# Boron dose behind a growing barrier oxide

A boron glass supplies dopant to silicon through a layer of initially undoped oxide, the barrier. Oxygen in the ambient thickens the barrier as $X(t)=x_0+vt$, so the path that the boron must cross lengthens during the anneal. Let $D_b$ be the boron diffusivity in the barrier, and let the boron concentration be $C_b$ at its glass side and zero at its silicon side. The quasi-steady dose delivered to the silicon is then

$$
Q_{\rm qs}(t)=\frac{D_bC_b}{v}\,\ln\!\left(1+\frac{vt}{x_0}\right). \tag{1}
$$

This page derives Eq. (1) and proves that its relative error is small when $v(x_0+vt)\ll D_b$ and $t\gg x_0^2/D_b$. It then shows that the dose of the full diffusion problem saturates at a finite value, although the logarithm itself has no upper limit.

## 1. Premises and conventions

Concentrations are numbers of atoms per unit volume. A flux is a number per unit area and time, counted positive toward the silicon. A dose is a number per unit area. The anneal starts at $t=0$ and runs at constant temperature.

- **P1, geometry.** Glass, barrier and silicon are planar and laterally uniform. The coordinate $x$ is fixed in the oxide and points toward the silicon. The glass does not consume the barrier, so their common boundary stays at $x=0$.
- **P2, growth.** New oxide forms at the silicon side at a constant rate $v>0$. The silicon boundary lies at $X(t)=x_0+vt$, with $x_0>0$. Oxide that is already present stays at rest relative to the glass.
- **P3, transport.** Boron in the barrier obeys Fick's law with a constant diffusivity $D_b$. It is neither trapped nor produced there.
- **P4, source.** The glass holds the concentration on the barrier side of $x=0$ at a constant value $C_b$. Any partition of boron between glass and barrier is included in $C_b$.
- **P5, sink.** The silicon takes up all boron that reaches it, so the concentration on the oxide side of $x=X$ is zero.
- **P6, start.** The barrier contains no boron at $t=0$.

### How the oxygen sets the growth rate

P2 follows from a series model of oxygen transport. Let oxygen flow steadily through a glass of fixed thickness $w$, with diffusivity $D_g$, and then through the barrier, with diffusivity $D_O$. Let it react at the silicon in a first-order reaction with rate constant $k_s$. Take its solubility to be the same in both layers, and call its dissolved concentration at the outer surface $C^*$.

The same oxygen flux $F$ passes through all three steps. The concentration drops by $Fw/D_g$ across the glass and by $FX/D_O$ across the barrier, and $F/k_s$ remains at the silicon. These three amounts add up to $C^*$. If $N$ oxygen molecules are built into a unit volume of new oxide, then

$$
\frac{dX}{dt}=\frac{F}{N}=\frac{C^*/N}{1/k_s+w/D_g+X/D_O}. \tag{2}
$$

For $X/D_O\ll 1/k_s+w/D_g$ the right side reduces to a constant, which is $v$. By Henry's law for a dilute dissolved gas, $C^*$ is proportional to the oxygen partial pressure. In this model, diluting the oxygen therefore lowers $v$ in proportion.

## 2. The diffusion problem

By P2 the oxide is at rest in the coordinate $x$, so the boron flux has no convective part and equals $-D_b\,\partial_xC$. Conservation of boron gives

$$
\partial_tC=D_b\,\partial_x^2C,\qquad 0<x<X(t). \tag{3}
$$

P4, P5 and P6 supply the boundary and initial conditions:

$$
C(0,t)=C_b,\qquad C(X(t),t)=0,\qquad C(x,0)=0. \tag{4}
$$

Throughout, $C$ means the bounded solution of Eqs. (3) and (4).

The flux into the silicon has to be counted relative to the moving boundary. In a time $dt$ the boundary advances by $v\,dt$, and the boron in that new slice, $Cv\,dt$ per unit area, stays in the oxide. The transmitted flux is therefore

$$
J(t)=\bigl[-D_b\,\partial_xC-vC\bigr]_{x=X}=-D_b\,\partial_xC\big|_{x=X}, \tag{5}
$$

where the second form uses P5. The transmitted dose is its time integral,

$$
Q(t)=\int_0^tJ(t')\,dt'. \tag{6}
$$

## 3. The quasi-steady solution

### Finding the small parameter

To hold both boundaries still, introduce

$$
\xi=\frac{x}{X},\qquad \sigma=\ln\frac{X}{x_0},\qquad C=C_b\,c(\xi,\sigma).
$$

The barrier now occupies $0<\xi<1$ at all times. At fixed $x$, the new variables change at the rates $\partial_t\xi=-\xi v/X$ and $d\sigma/dt=v/X$. The chain rule gives

$$
\partial_tC=\frac{C_bv}{X}\left(\partial_\sigma c-\xi\,\partial_\xi c\right),\qquad \partial_x^2C=\frac{C_b}{X^2}\,\partial_\xi^2c .
$$

Inserting these in Eq. (3) and multiplying by $X^2/(D_bC_b)$ yields

$$
\mathrm{Pe}\,\left(\partial_\sigma c-\xi\,\partial_\xi c\right)=\partial_\xi^2c,\qquad \mathrm{Pe}(t)=\frac{vX(t)}{D_b}. \tag{7}
$$

The Péclet number $\mathrm{Pe}$ is the ratio of two times. One is the diffusion time across the barrier, $X^2/D_b$. The other is the time $X/v$ in which the barrier would double its present thickness. When $\mathrm{Pe}\ll1$, boron crosses the barrier in a time during which the thickness changes by a small fraction.

### Profile, flux and dose

The quasi-steady approximation drops the left side of Eq. (7). What remains is $\partial_\xi^2c=0$, with $c=1$ at $\xi=0$ and $c=0$ at $\xi=1$. Its solution is the straight line

$$
C_{\rm qs}(x,t)=C_b\left(1-\frac{x}{X(t)}\right). \tag{8}
$$

By Eq. (5), this profile transmits the flux

$$
J_{\rm qs}(t)=\frac{D_bC_b}{x_0+vt}. \tag{9}
$$

To integrate it, substitute $X'=x_0+vt'$, so that $dt'=dX'/v$:

$$
Q_{\rm qs}(t)=\int_0^t\frac{D_bC_b}{x_0+vt'}\,dt'=\frac{D_bC_b}{v}\int_{x_0}^{X}\frac{dX'}{X'}=Q_0\ln\frac{X}{x_0},\qquad Q_0\equiv\frac{D_bC_b}{v}. \tag{10}
$$

Since $X/x_0=1+vt/x_0$, this is Eq. (1). The dose scale $Q_0$ is the boron content of a layer of concentration $C_b$ and thickness $D_b/v$.

### What a nearly zero concentration means

Suppose that a concentration $\varepsilon C_b$ remains at the silicon side. The straight line becomes $C_b[1-(1-\varepsilon)x/X]$, and the first form of Eq. (5) gives

$$
J_{\rm qs}=\frac{D_bC_b}{X}\,\bigl(1-\varepsilon-\varepsilon\,\mathrm{Pe}\bigr).
$$

At small $\mathrm{Pe}$, the flux is thus close to Eq. (9) when $\varepsilon\ll1$. Define the segregation coefficient $m$ as the equilibrium ratio of the concentration in silicon to that in oxide. If the interface is in equilibrium and the silicon surface concentration is $C_s$, then $\varepsilon=C_s/(mC_b)$. P5 is therefore the limit $C_s\ll mC_b$. The rest of the page sets $\varepsilon=0$.

## 4. The error of the logarithmic law

Equation (8) departs from the full problem in two ways. It omits the left side of Eq. (7), and it starts from a filled barrier, whereas P6 prescribes an empty one. Both effects can be bounded without solving for $C$.

### Step 1: a balance for the first moment

Define the first moment of the boron stored in the barrier,

$$
M(t)=\int_0^{X(t)}x\,C(x,t)\,dx .
$$

The weight $x$ vanishes at the glass side, which removes the unknown incoming flux from the balance. Differentiate with Leibniz's rule. The term from the moving upper limit is $vXC(X,t)$, which is zero by P5. Using Eq. (3) and integrating by parts,

$$
\frac{dM}{dt}=D_b\int_0^Xx\,\partial_x^2C\,dx=D_b\bigl[x\,\partial_xC-C\bigr]_0^X=-XJ+D_bC_b .
$$

Solving for the flux gives

$$
J=\frac{D_bC_b}{X}-\frac{1}{X}\frac{dM}{dt}. \tag{11}
$$

The first term is $J_{\rm qs}$. Integrate Eq. (11) over time, and integrate the second term by parts. With $M(0)=0$ from P6 and $d(1/X)/dt=-v/X^2$,

$$
Q_{\rm qs}(t)-Q(t)=\frac{M(t)}{X(t)}+v\int_0^t\frac{M(t')}{X(t')^2}\,dt'. \tag{12}
$$

No approximation beyond P1 to P6 has entered this identity.

### Step 2: bounds on the profile

We use the maximum principle for the diffusion equation. Let a bounded function $U$ satisfy $\partial_tU-D_b\,\partial_x^2U\ge0$ inside the barrier. If $U$ is non-negative at $t=0$ and on both boundaries, then it is non-negative throughout.

The function $U=C$ meets these conditions by Eqs. (3) and (4), so $C\ge0$. Next take $U=C_{\rm qs}-C$. It vanishes on both boundaries and starts from $C_b(1-x/x_0)\ge0$. Because $C_{\rm qs}$ is linear in $x$ and $C$ solves Eq. (3),

$$
\partial_tU-D_b\,\partial_x^2U=\partial_tC_{\rm qs}=\frac{C_bvx}{X^2}\ge0 .
$$

The principle applies again, and the two results combine to

$$
0\le C(x,t)\le C_b\left(1-\frac{x}{X}\right). \tag{13}
$$

Since $C$ is non-negative inside the barrier and zero at $x=X$, its slope there cannot be positive. Hence $J\ge0$, and the dose never decreases.

### Step 3: bounds on the dose

Multiply Eq. (13) by $x$ and integrate across the barrier:

$$
0\le M\le C_b\left(\frac{X^2}{2}-\frac{X^2}{3}\right)=\frac{C_bX^2}{6}.
$$

Both terms on the right of Eq. (12) are therefore non-negative. The first is at most $C_bX/6$, and the second is at most $C_bvt/6$. Adding them gives

$$
Q_{\rm qs}-\Delta\le Q\le Q_{\rm qs},\qquad \Delta=\frac{C_b\,(x_0+2vt)}{6}. \tag{14}
$$

The logarithmic law is an upper bound on the dose, and it overestimates the dose by no more than $\Delta$.

### Step 4: the range of validity

The flux $J_{\rm qs}$ decreases with time, so its integral is at least its final value multiplied by $t$. That is, $Q_{\rm qs}\ge D_bC_bt/X$. Dividing $\Delta$ by this lower bound gives

$$
\frac{\Delta}{Q_{\rm qs}}\le\frac{(x_0+2vt)X}{6D_bt}=\frac{x_0^2}{6D_bt}+\frac{vx_0}{6D_b}+\frac{vX}{3D_b}.
$$

Because $x_0\le X$, the last two terms together are at most $\mathrm{Pe}/2$. Thus

$$
0\le\frac{Q_{\rm qs}-Q}{Q_{\rm qs}}\le\frac{x_0^2}{6D_bt}+\frac{\mathrm{Pe}(t)}{2}. \tag{15}
$$

The first term is a start-up term: it does not involve $v$, and it decays as the initially empty barrier has time to fill. The second is a growth term, which rises with the thickness. Under P1 to P6, Eq. (1) therefore has a small relative error whenever

$$
t\gg\frac{x_0^2}{D_b}\qquad\text{and}\qquad v\,(x_0+vt)\ll D_b. \tag{16}
$$

Write $p=vx_0/D_b$ for the initial Péclet number. For $p\ll1$, the two conditions define the window $x_0^2/D_b\ll t\ll D_b/v^2$, whose ends differ by the factor $1/p^2$.

## 5. Consequences of the logarithmic law

Let $u=vt/x_0$ be the grown thickness in units of the initial thickness.

**Comparison with a fixed barrier.** A barrier that kept the thickness $x_0$ would pass the quasi-steady dose $Q_{\rm fix}=D_bC_bt/x_0$. Dividing Eq. (1) by this gives

$$
\frac{Q_{\rm qs}}{Q_{\rm fix}}=\frac{\ln(1+u)}{u}=1-\frac{u}{2}+O(u^2). \tag{17}
$$

The fixed-barrier result is recovered as $v\to0$. For $u\gg1$ the ratio tends to zero.

**Equal doses per doubling.** By Eq. (10), each doubling of the thickness adds the same dose, $Q_0\ln2$. A doubling from $X$ to $2X$ takes the time $X/v$, so each such increment takes twice as long as the one before. Inverting Eq. (1) gives the time needed for a target dose,

$$
t=\frac{x_0}{v}\left(e^{Q_{\rm qs}/Q_0}-1\right),
$$

which grows exponentially once the target exceeds $Q_0$.

**Sensitivity to the process variables.** Logarithmic differentiation of Eq. (1), with the other variables held fixed in each case, gives

$$
\frac{\partial\ln Q_{\rm qs}}{\partial\ln t}=S,\qquad \frac{\partial\ln Q_{\rm qs}}{\partial\ln x_0}=-S,\qquad \frac{\partial\ln Q_{\rm qs}}{\partial\ln v}=S-1,\qquad S=\frac{u}{(1+u)\ln(1+u)}. \tag{18}
$$

The derivative $dS/du=[\ln(1+u)-u]/[(1+u)\ln(1+u)]^2$ is negative, because $\ln(1+u)<u$. So $S$ falls steadily from 1 at small $u$ toward 0 at large $u$. Growth of the barrier makes the dose less sensitive to the anneal time and the initial thickness. It makes the dose more sensitive to $v$, and hence to the oxygen partial pressure. The dose stays proportional to $D_bC_b$ at every $u$.

## 6. The saturation dose

The Péclet number rises without limit, so a long enough anneal leaves the window of Eq. (16). To find the final dose $Q_\infty=Q(t\to\infty)$, let P1 to P6 hold for all times and repeat the moment argument with a different weight:

$$
\varphi(x,t)=\sinh(\kappa x)\,e^{-D_b\kappa^2t},\qquad W(t)=\int_0^X\varphi\,C\,dx,\qquad \kappa\ge\frac{v}{D_b}.
$$

This weight vanishes at $x=0$ and obeys $\partial_t\varphi=-D_b\,\partial_x^2\varphi$. Leibniz's rule and two integrations by parts give

$$
\frac{dW}{dt}=D_b\bigl[\varphi\,\partial_xC-C\,\partial_x\varphi\bigr]_0^X=-\varphi(X,t)\,J+D_bC_b\,\kappa\,e^{-D_b\kappa^2t}. \tag{19}
$$

By P6, $W(0)=0$. For $\kappa\ge v/D_b$ the weight is at most $\tfrac12e^{\kappa x_0}e^{-\kappa(X-x)}$. Combining this with Eq. (13) gives $0\le W\le C_be^{\kappa x_0}/(2\kappa^2X)$, so $W$ also vanishes as $t\to\infty$. Integrating Eq. (19) over all times therefore leaves

$$
\int_0^\infty J\,\sinh(\kappa X)\,e^{-D_b\kappa^2t}\,dt=\frac{C_b}{\kappa}. \tag{20}
$$

Now choose $\kappa=nv/D_b$ with $n=1,2,\dots$, so that $\kappa X=np+nv^2t/D_b$. Define

$$
I_n=\int_0^\infty J\,e^{-n(n-1)v^2t/D_b}\,dt ,
$$

and note that $I_1=Q_\infty$. For $n=1$, the factor multiplying $J$ in Eq. (20) is at least $\sinh p$. Since $J\ge0$, it follows that $Q_\infty\le Q_0/\sinh p$. The final dose is thus finite, and every $I_n$ lies between 0 and $Q_\infty$.

Writing the hyperbolic sine as a difference of exponentials turns Eq. (20) into $e^{np}I_n-e^{-np}I_{n+1}=2Q_0/n$. Multiplication by $e^{-n^2p}$ gives

$$
e^{-n(n-1)p}I_n-e^{-n(n+1)p}I_{n+1}=\frac{2Q_0}{n}\,e^{-n^2p}.
$$

In the sum over $n$, the second term of each equation cancels the first term of the next. The remainder tends to zero because the $I_n$ are bounded. The result is

$$
Q_\infty=2Q_0\sum_{n=1}^\infty\frac{e^{-n^2p}}{n}. \tag{21}
$$

For small $p$, compare the series with $\sum_ne^{-n\sqrt p}/n=-\ln(1-e^{-\sqrt p})$, which approaches $\tfrac12\ln(1/p)$. The difference of the two series is a Riemann sum, with step $\sqrt p$, of the bounded and exponentially decaying function $(e^{-y^2}-e^{-y})/y$. As $p\to0$ it tends to

$$
\int_0^\infty\frac{e^{-y^2}-e^{-y}}{y}\,dy=\lim_{z\to0}\left[\tfrac12\Gamma(z/2)-\Gamma(z)\right]=\frac{\gamma}{2}.
$$

Here $\gamma$ is Euler's constant, and the limit uses $\Gamma(z)=1/z-\gamma+O(z)$. Hence

$$
Q_\infty\simeq\frac{D_bC_b}{v}\left[\ln\frac{D_b}{vx_0}+\gamma\right]\qquad(p\to0). \tag{22}
$$

Equation (10) can be written as $Q_{\rm qs}=Q_0\ln(\mathrm{Pe}/p)$. For small $p$, the saturation dose therefore equals the logarithmic law evaluated at $\mathrm{Pe}=e^\gamma$.

## 7. Numerical illustration: boron glass in dilute oxygen

Take a model stack of boron glass, barrier oxide and silicon that obeys P1 to P6. The four parameters below are assumed, so the results belong to this model and describe no measured glass or oxide.

| Assumed parameter | Value |
|---|---|
| Boron diffusivity in the barrier, $D_b$ | 2 × 10⁻¹⁶ cm²/s |
| Boron concentration at the glass side, $C_b$ | 10²⁰ cm⁻³ |
| Initial barrier thickness, $x_0$ | 1 nm |
| Growth rate in the dilute oxygen, $v$ | 5 × 10⁻⁴ nm/s |

The dose scale is $Q_0$ = 4.00 × 10¹⁴ cm⁻², and the initial Péclet number is $p$ = 0.0250. The window of Eq. (16) lies between $x_0^2/D_b$ = 50 s and $D_b/v^2$ = 80000 s.

The next table evaluates Eqs. (1) and (14) at one early time and at the three times when the barrier has doubled once, twice and three times. In each row, the dose of the full problem lies between the two dose columns.

| $t$ (s) | $X$ (nm) | $\mathrm{Pe}$ | $Q_{\rm qs}$ (cm⁻²) | $Q_{\rm qs}-\Delta$ (cm⁻²) | $\Delta/Q_{\rm qs}$ (%) |
|---|---|---|---|---|---|
| 100 | 1.05 | 0.0262 | 1.95 × 10¹³ | 1.77 × 10¹³ | 9.4 |
| 2000 | 2 | 0.0500 | 2.77 × 10¹⁴ | 2.72 × 10¹⁴ | 1.8 |
| 6000 | 4 | 0.100 | 5.55 × 10¹⁴ | 5.43 × 10¹⁴ | 2.1 |
| 14000 | 8 | 0.200 | 8.32 × 10¹⁴ | 8.07 × 10¹⁴ | 3.0 |

The first row has the smallest Péclet number but the largest $\Delta/Q_{\rm qs}$. There the start-up term of Eq. (15) exceeds the growth term. In the last row the growth term is the larger of the two. Each doubling of the barrier adds $Q_0\ln2$ = 2.77 × 10¹⁴ cm⁻² to the quasi-steady dose.

At the last time, a barrier fixed at its initial thickness would have passed 2.80 × 10¹⁵ cm⁻². By Eq. (17), growth reduces the dose to the fraction 0.297 of that value. Equation (18) gives $S$ = 0.421. To first order, a 1% longer anneal then raises the dose by 0.42%, and a 1% higher oxygen partial pressure lowers it by 0.58%.

If the growth continued at the same rate indefinitely, the dose would saturate at $Q_\infty$ = 1.708 × 10¹⁵ cm⁻² by Eq. (21), compared with 1.706 × 10¹⁵ cm⁻² from the small-$p$ form, Eq. (22). After 14000 s the silicon has received between 47.2% and 48.7% of this saturation dose.

The dose $Q$ of the full problem follows the logarithmic law until $t$ approaches $D_b/v^2$ = 80000 s, and then levels off at $Q_\infty$ while $Q_{\rm qs}$ keeps rising. The plot shows both against the anneal time for the four assumed parameters ($p$ = 0.0250), with $Q$ evaluated from a series solution of Eqs. (3) and (4) that is not derived here. The lower bound $Q_{\rm qs}-\Delta$ stays close to $Q$ well inside the window of Eq. (16), whose ends the vertical lines mark, and falls away at later times.

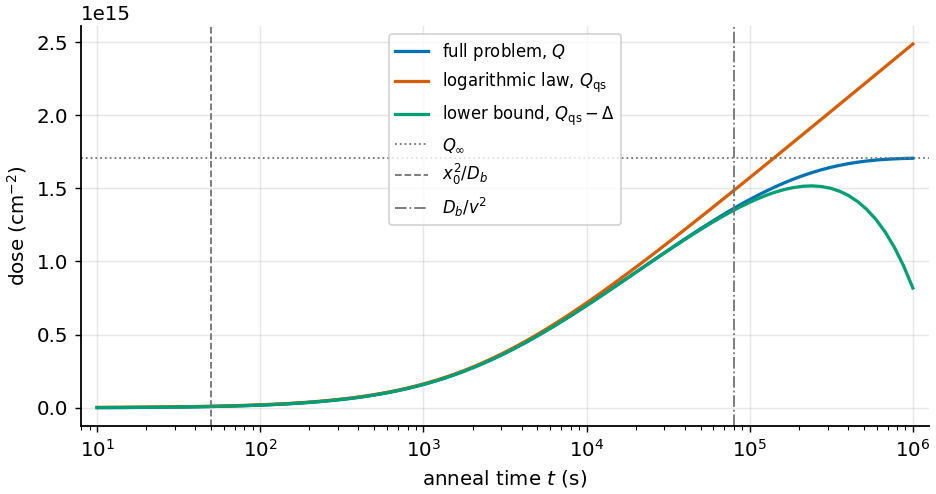

